## Reverse intersystem crossing through a local triplet

### Three states and one coordinate

A donor–acceptor exciplex is modelled by three electronic states: the charge-transfer triplet $|C\rangle$ ($^3$CT), a triplet $|L\rangle$ localised on the acceptor ($^3$LE), and the charge-transfer singlet $|S\rangle$ ($^1$CT). The minima of their energy surfaces lie at $E_C=0$, $E_L=\Delta>0$ and $E_S=\epsilon$. Reverse intersystem crossing is the transfer of population from the triplets to $S$.

The two charge-transfer states are built from the same pair of real orbitals. Their one-electron spin–orbit matrix element then consists of diagonal elements of a Hermitian, purely imaginary orbital operator. These vanish, so $\langle S|H_{\rm so}|C\rangle=0$. The couplings of the model are

$$\xi=\langle S|H_{\rm so}|L\rangle,\qquad v=\langle L|H_{\rm vib}|C\rangle ,$$

with phases chosen to make both positive. Here $H_{\rm vib}$ is the spin-free coupling produced by a distortion along a promoting vibration. The distortion is held fixed, which makes $v$ a constant; its motion is restored in the last subsection.

The three spin sublevels of each triplet are taken as degenerate and equally populated. Since $H_{\rm vib}$ conserves the spin projection, the rate averaged over sublevels is, to second order in $\xi$, that of one sublevel with $\xi^2$ equal to the mean of the three squared spin–orbit elements.

One dimensionless accepting coordinate $q$ carries the reorganisation energy $\Lambda>0$. Both triplets have their minimum at $q=0$ and the singlet at $q=1$. In the basis $(C,L,S)$,

$$H(q)=\begin{pmatrix}\Lambda q^2& v&0\\ v&\Delta+\Lambda q^2&\xi\\ 0&\xi&\epsilon+\Lambda(q-1)^2\end{pmatrix}.\tag{1}$$

Three premises define the rate constant $k$ for transfer into $S$:

1. The coupling $\xi$ is weak enough for Fermi's golden rule, while $v$ is kept to all orders.
2. The coordinate $q$ is classical.
3. A heat bath at temperature $T$, with $\beta=1/k_BT$, restores canonical equilibrium among the triplets much faster than the crossing depletes them. Level shifts and widths due to the bath are left out.

### The Franck–Condon density

For two surfaces whose minima differ in energy by $x$ (final minus initial), the thermally averaged Franck–Condon density is

$$\rho(x)=\sum_{i,f}P_i\,|\langle f|i\rangle|^2\,\delta(x+e_f-e_i).$$

Here $i$ and $f$ label vibrational levels, $e_i$ and $e_f$ are their energies above the respective minima, and $P_i$ is the Boltzmann weight. For a classical coordinate this becomes the thermal average of a delta function of the vertical gap. Between a triplet surface and the singlet surface that gap is $x+\Lambda-2\Lambda q$, and it vanishes at $q^*=(x+\Lambda)/2\Lambda$. The distribution of $q$ on a triplet surface is $\sqrt{\beta\Lambda/\pi}\,e^{-\beta\Lambda q^2}$. Evaluating it at $q^*$ and dividing by the magnitude $2\Lambda$ of the slope of the gap gives

$$\rho(x)=\sqrt{\frac{\beta}{4\pi\Lambda}}\;\exp\!\left[-\frac{\beta(x+\Lambda)^2}{4\Lambda}\right].\tag{2}$$

### Solution in closed form

The triplet block of Eq. (1) is $\Lambda q^2$ times the unit matrix plus a constant matrix. Its eigenvalues are $\Lambda q^2+E_\pm$, with

$$E_\pm=\tfrac12(\Delta\pm\Omega),\qquad \Omega=\sqrt{\Delta^2+4v^2},$$

and its eigenvectors are

$$|-\rangle=\cos\theta\,|C\rangle-\sin\theta\,|L\rangle,\qquad |+\rangle=\sin\theta\,|C\rangle+\cos\theta\,|L\rangle .$$

The mixing angle satisfies $\tan2\theta=2v/\Delta$ with $0<\theta<\pi/4$, so that $\sin^2\theta=(\Omega-\Delta)/2\Omega$. It does not depend on $q$, and motion along $q$ therefore does not couple the two eigenstates.

Each eigenstate reaches the singlet through its $L$ component:

$$\langle S|H_{\rm so}|-\rangle=-\xi\sin\theta,\qquad \langle S|H_{\rm so}|+\rangle=\xi\cos\theta .$$

The two surfaces have the same curvature, so their equilibrium populations are $p_+=1/(1+e^{\beta\Omega})$ and $p_-=1-p_+$. The equilibrium ensemble has no coherence between them, and the golden-rule rates add, $k=k_-+k_+$, with

$$k_-=\frac{2\pi}{\hbar}\,\xi^2\sin^2\theta\;p_-\,\rho(\epsilon-E_-),\qquad k_+=\frac{2\pi}{\hbar}\,\xi^2\cos^2\theta\;p_+\,\rho(\epsilon-E_+).\tag{3}$$

### Comparison with the general statement

For arbitrary surfaces, let $j$ label the vibrational levels of $L$. If both couplings are weak and no coupled intermediate level is resonant with the initial one, the second-order golden rule gives the rate out of $C$ as

$$k_2=\frac{2\pi}{\hbar}\sum_{i,f}P_i\left|\sum_j\frac{\langle S,f|H_{\rm so}|L,j\rangle\langle L,j|H_{\rm vib}|C,i\rangle}{E_{C,i}-E_{L,j}}\right|^2\delta(E_{S,f}-E_{C,i}).\tag{4}$$

Suppose that the electronic matrix elements are independent of the nuclear coordinates and that every contributing denominator may be replaced by $E_C-E_L$. The closure relation $\sum_j|j\rangle\langle j|=1$ then removes the vibrational levels of $L$ and leaves the overlap $\langle f|i\rangle$:

$$V_{\rm eff}=\frac{\langle S|H_{\rm so}|L\rangle\langle L|H_{\rm vib}|C\rangle}{E_C-E_L}=-\frac{\xi v}{\Delta},\qquad k_2=\frac{2\pi}{\hbar}\,|V_{\rm eff}|^2\rho_{CS}.\tag{5}$$

The density $\rho_{CS}$ is that between the two charge-transfer states. At fixed couplings and fixed $\rho_{CS}$, the rate falls as $1/\Delta^2$, and it contains no Boltzmann factor for reaching $L$.

In the sequential route, $L$ is populated thermally and crosses to $S$ at its own rate $k_L$. If the triplets equilibrate rapidly and have equal vibrational partition functions, the fraction in $L$ is $p_L=e^{-\beta\Delta}/(1+e^{-\beta\Delta})$, and

$$k_{\rm seq}=k_L\,\frac{e^{-\beta\Delta}}{1+e^{-\beta\Delta}},\qquad k_L=\frac{2\pi}{\hbar}\,\xi^2\rho_{LS}.\tag{6}$$

The remaining fraction $p_C=1-p_L$ contributes $p_Ck_2$ through the second-order route.

In the model, $C$ and $L$ share their vibrational functions and $v$ is constant. The sum over $j$ in Eq. (4) collapses to $j=i$, whose denominator is $-\Delta$, so Eq. (5) follows without any replacement of denominators. The densities are $\rho_{CS}=\rho(\epsilon)$ and $\rho_{LS}=\rho(\epsilon-\Delta)$.

To recover both routes from Eq. (3), expand in $v$:

$$\Omega=\Delta+\frac{2v^2}{\Delta}+\dots,\qquad E_-=-\frac{v^2}{\Delta}+\dots,\qquad \sin^2\theta=\frac{v^2}{\Delta^2}\left(1-\frac{3v^2}{\Delta^2}+\dots\right).$$

The element $-\xi\sin\theta$ tends to $V_{\rm eff}$, sign included. With $d\ln\rho/dx=-\beta(x+\Lambda)/2\Lambda$ and $d\ln p_\mp/d\Omega=\pm\beta p_\pm$, the two rates become

$$k_-=p_Ck_2\,[1-\eta_-+O(v^4)],\qquad k_+=k_{\rm seq}\,[1-\eta_++O(v^4)],$$

where

$$\eta_-=\frac{v^2}{\Delta^2}\left[3+\beta\Delta\left(\frac{\epsilon+\Lambda}{2\Lambda}-2p_L\right)\right],\qquad \eta_+=\frac{v^2}{\Delta^2}\left[1+\beta\Delta\left(2p_C-\frac{\epsilon-\Delta+\Lambda}{2\Lambda}\right)\right].\tag{7}$$

The second-order route is thus the leading term of the crossing from the lower triplet eigenstate, and the sequential route is the leading term of the crossing from the upper one. Equations (5) and (6) describe the model when $v\ll\Delta$ and $|\eta_\pm|\ll1$. The terms of Eq. (7) proportional to $\beta$ arise from the level shifts $\pm v^2/\Delta$ in the populations and densities.

### Ratio of the routes and crossover

Dividing the two general rates cancels $\xi$ and the normalisation of the populations:

$$\mathcal R_0=\frac{p_Ck_2}{k_{\rm seq}}=\frac{v^2}{\Delta^2}\,e^{\beta\Delta}\,\frac{\rho_{CS}}{\rho_{LS}}.\tag{8}$$

The crossover is the condition $\mathcal R_0=1$.

In the model the ratio can be found for any $v$. Inserting Eq. (2) into Eq. (3) gives $k_-$ and $k_+$ a common prefactor, multiplied by $\sin^2\theta\,e^{-\beta A_-}$ and $\cos^2\theta\,e^{-\beta A_+}$ respectively, where

$$A_-=\frac{(\epsilon-E_-+\Lambda)^2}{4\Lambda},\qquad A_+=\Omega+\frac{(\epsilon-E_++\Lambda)^2}{4\Lambda}.$$

These are the heights of the two triplet–singlet crossing points above the lower triplet minimum. Using $E_++E_-=\Delta$, $E_+-E_-=\Omega$ and $\cot\theta=(\Omega+\Delta)/2v$, one finds

$$B=A_+-A_-=\frac{\Omega\,(2\Lambda+\Delta-2\epsilon)}{4\Lambda},\qquad \mathcal R=\frac{k_-}{k_+}=\exp\!\left[\beta B-2\,\mathrm{arsinh}\frac{\Delta}{2v}\right].\tag{9}$$

The second term in the exponent expresses the weaker spin–orbit coupling of the lower state, and the first the difference in barrier. If $B\le0$, that is $\epsilon\ge\Lambda+\Delta/2$, then $\mathcal R<1$ at every temperature. If $B>0$, the ratio decreases monotonically with temperature and passes through 1 at

$$k_BT_\times=\frac{\Omega\,(2\Lambda+\Delta-2\epsilon)}{8\Lambda\,\mathrm{arsinh}(\Delta/2v)}.\tag{10}$$

The lower state carries the larger share of the rate below $T_\times$, and the upper state above it. For $v\ll\Delta$, Eq. (10) reduces to

$$k_BT_\times^{(0)}=\frac{\Delta\,(2\Lambda+\Delta-2\epsilon)}{8\Lambda\ln(\Delta/v)},\tag{11}$$

which is also the solution of $\mathcal R_0=1$ with the densities of Eq. (2).

A crossover can also be reached by raising $L$ at fixed $\epsilon$, $\Lambda$, $v$ and $T$. The rate $k_L$ then changes along with $p_L$, and the barrier of the sequential route is

$$\Delta+\frac{(\epsilon-\Delta+\Lambda)^2}{4\Lambda}=\epsilon+\frac{(\Delta-\epsilon+\Lambda)^2}{4\Lambda}.$$

At large $\Delta$ the sequential rate therefore falls as a Gaussian in $\Delta$, while $k_2$ falls as $1/\Delta^2$, and the second-order route prevails.

### Numerical example

Take the assumed parameters $\Delta=$ 150 meV, $\epsilon=$ 30 meV, $\Lambda=$ 100 meV, $v=$ 10 meV and $\xi=$ 0.1 meV. All results below belong to this model exciplex.

The triplet splitting is $\Omega=$ 151.3 meV, and the lower state has an $L$ weight of 0.439 %. Its spin–orbit element has magnitude $\xi\sin\theta=$ 0.00662 meV, against $|V_{\rm eff}|=$ 0.00667 meV.

At 300 K the densities are $\rho_{CS}=$ 1.08 eV$^{-1}$ and $\rho_{LS}=$ 5.34 eV$^{-1}$. They give $k_2=$ 4.59 × 10⁵ s$^{-1}$ and $k_L=$ 5.10 × 10⁸ s$^{-1}$, and the fraction in the local triplet is $p_L=$ 0.00301. The table compares Eq. (3) with Eqs. (5) and (6); rates are in s$^{-1}$.

| $T$ (K) | $k_-$ | $p_Ck_2$ | $k_+$ | $k_{\rm seq}$ | $\mathcal R$ |
|---|---|---|---|---|---|
| 150 | 1.21 × 10⁵ | 1.27 × 10⁵ | 5650 | 6330 | 21.4 |
| 200 | 2.39 × 10⁵ | 2.48 × 10⁵ | 9.33 × 10⁴ | 1.02 × 10⁵ | 2.56 |
| 300 | 4.44 × 10⁵ | 4.58 × 10⁵ | 1.45 × 10⁶ | 1.53 × 10⁶ | 0.307 |
| 400 | 5.76 × 10⁵ | 5.91 × 10⁵ | 5.42 × 10⁶ | 5.67 × 10⁶ | 0.106 |

At 300 K, $k_-$ lies 2.94 % below $p_Ck_2$ and $k_+$ lies 5.65 % below $k_{\rm seq}$. Equation (7) gives 2.99 % and 5.84 % for these differences.

The barriers are $A_-=$ 42.7 meV and $A_+=$ 152 meV. Equation (10) places the crossover at 235 K, and Eq. (11) at 233 K. Setting $\rho_{CS}/\rho_{LS}=1$ in Eq. (8) would instead give $\Delta/[2k_B\ln(\Delta/v)]=$ 321 K and would assign the larger share at 300 K to the wrong route.

The next table varies $\Delta$ at 300 K with the other parameters unchanged; rates are again in s$^{-1}$.

| $\Delta$ (meV) | $k_-$ | $k_2$ | $k_+$ | $\mathcal R$ |
|---|---|---|---|---|
| 100 | 9.60 × 10⁵ | 1.03 × 10⁶ | 9.18 × 10⁶ | 0.105 |
| 150 | 4.44 × 10⁵ | 4.59 × 10⁵ | 1.45 × 10⁶ | 0.307 |
| 200 | 2.53 × 10⁵ | 2.58 × 10⁵ | 1.37 × 10⁵ | 1.84 |
| 300 | 1.13 × 10⁵ | 1.15 × 10⁵ | 284 | 399 |

Doubling the gap from 150 to 300 meV lowers $k_-$ by a factor of 3.92, close to the factor 4 of Eq. (5), and lowers $k_+$ by a factor of 5090. Between these gaps, Eq. (9) gives $\mathcal R=1$ at $\Delta=$ 185 meV.

The curve of $k_+$ bends ever more steeply downward as the gap widens and cuts through that of $k_-$, which falls only about as $1/\Delta^2$. The figure shows both rates of Eq. (3) against $\Delta$ at 300 K, with $\epsilon=$ 30 meV, $\Lambda=$ 100 meV, $v=$ 10 meV and $\xi=$ 0.1 meV, together with their leading terms $k_{\rm seq}$ and $p_Ck_2$. These follow the full rates closely except at the smallest gaps, where $v\ll\Delta$ no longer holds and both are too large.

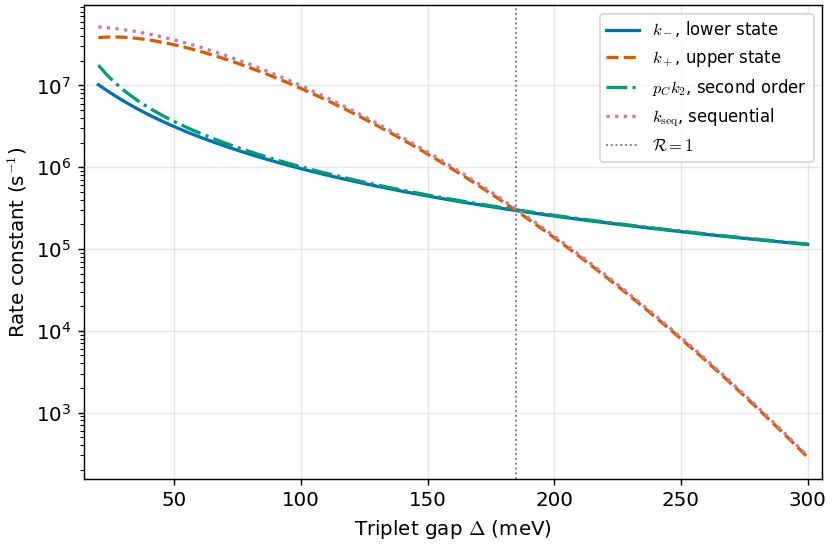

### The meaning of the energy denominator

Two extensions of the model show which energy difference enters $V_{\rm eff}$.

**A displaced local triplet.** Let the surface of $L$ be $H_{LL}=\Delta+\Lambda(q-q_L)^2$. At fixed $q$ and energy $E$, the Schrödinger equation gives the amplitude of $L$ as $c_L=(v\,c_C+\xi\,c_S)/(E-H_{LL})$. Substituting it into the equations for $c_C$ and $c_S$ produces the off-diagonal element $\xi v/(E-H_{LL})$. To leading order in the couplings, the transition occurs at $q^*=(\epsilon+\Lambda)/2\Lambda$ with $E=\Lambda q^{*2}$, so

$$V_{\rm eff}=-\frac{\xi v}{\Delta^*},\qquad \Delta^*=\Delta+\Lambda q_L^2-(\epsilon+\Lambda)\,q_L ,$$

provided $v,\xi\ll|\Delta^*|$. The denominator is the vertical gap at the crossing point of the two charge-transfer surfaces, whereas $p_L$ still contains the gap $\Delta$ between the minima. The two gaps coincide in Eq. (1), where $q_L=0$.

**A moving promoting mode.** Return to $q_L=0$ and replace $v$ by $g(b+b^\dagger)$, where $b$ annihilates a quantum $\hbar\omega$ of a harmonic mode that is undisplaced in all three states. From $|C,n\rangle$ the coupling leads to $|L,n+1\rangle$ with element $g\sqrt{n+1}$ and to $|L,n-1\rangle$ with element $g\sqrt n$. The denominators in Eq. (4) are $-(\Delta+\hbar\omega)$ and $-(\Delta-\hbar\omega)$. The spin–orbit step conserves the number of quanta, so the two paths end in different final states and do not interfere. Averaging over $n$, with $\bar n=1/(e^{\beta\hbar\omega}-1)$, gives

$$k_2^{\rm vib}=\frac{2\pi}{\hbar}\,\xi^2g^2\left[\frac{(\bar n+1)\,\rho(\epsilon+\hbar\omega)}{(\Delta+\hbar\omega)^2}+\frac{\bar n\,\rho(\epsilon-\hbar\omega)}{(\Delta-\hbar\omega)^2}\right].\tag{12}$$

This is the leading order in $g$ and requires $g\sqrt{n+1}\ll|\Delta\pm\hbar\omega|$ for the populated levels.

As $\hbar\omega\to0$ at fixed $g^2(2\bar n+1)$, Eq. (12) becomes Eq. (5) with $v^2=g^2(2\bar n+1)$. In the leading-order rate $k_2$, $v$ thus stands for the thermal root-mean-square coupling of a slow promoting mode. With $g$ chosen to reproduce $v=$ 10 meV at 300 K, assumed quanta of 10 and 50 meV give $k_2^{\rm vib}/k_2=$ 0.994 and 0.894 respectively. At zeroth order in $g$ the mode leaves Eq. (6) unchanged, so the crossover condition for a moving promoting mode is $p_Ck_2^{\rm vib}=k_{\rm seq}$.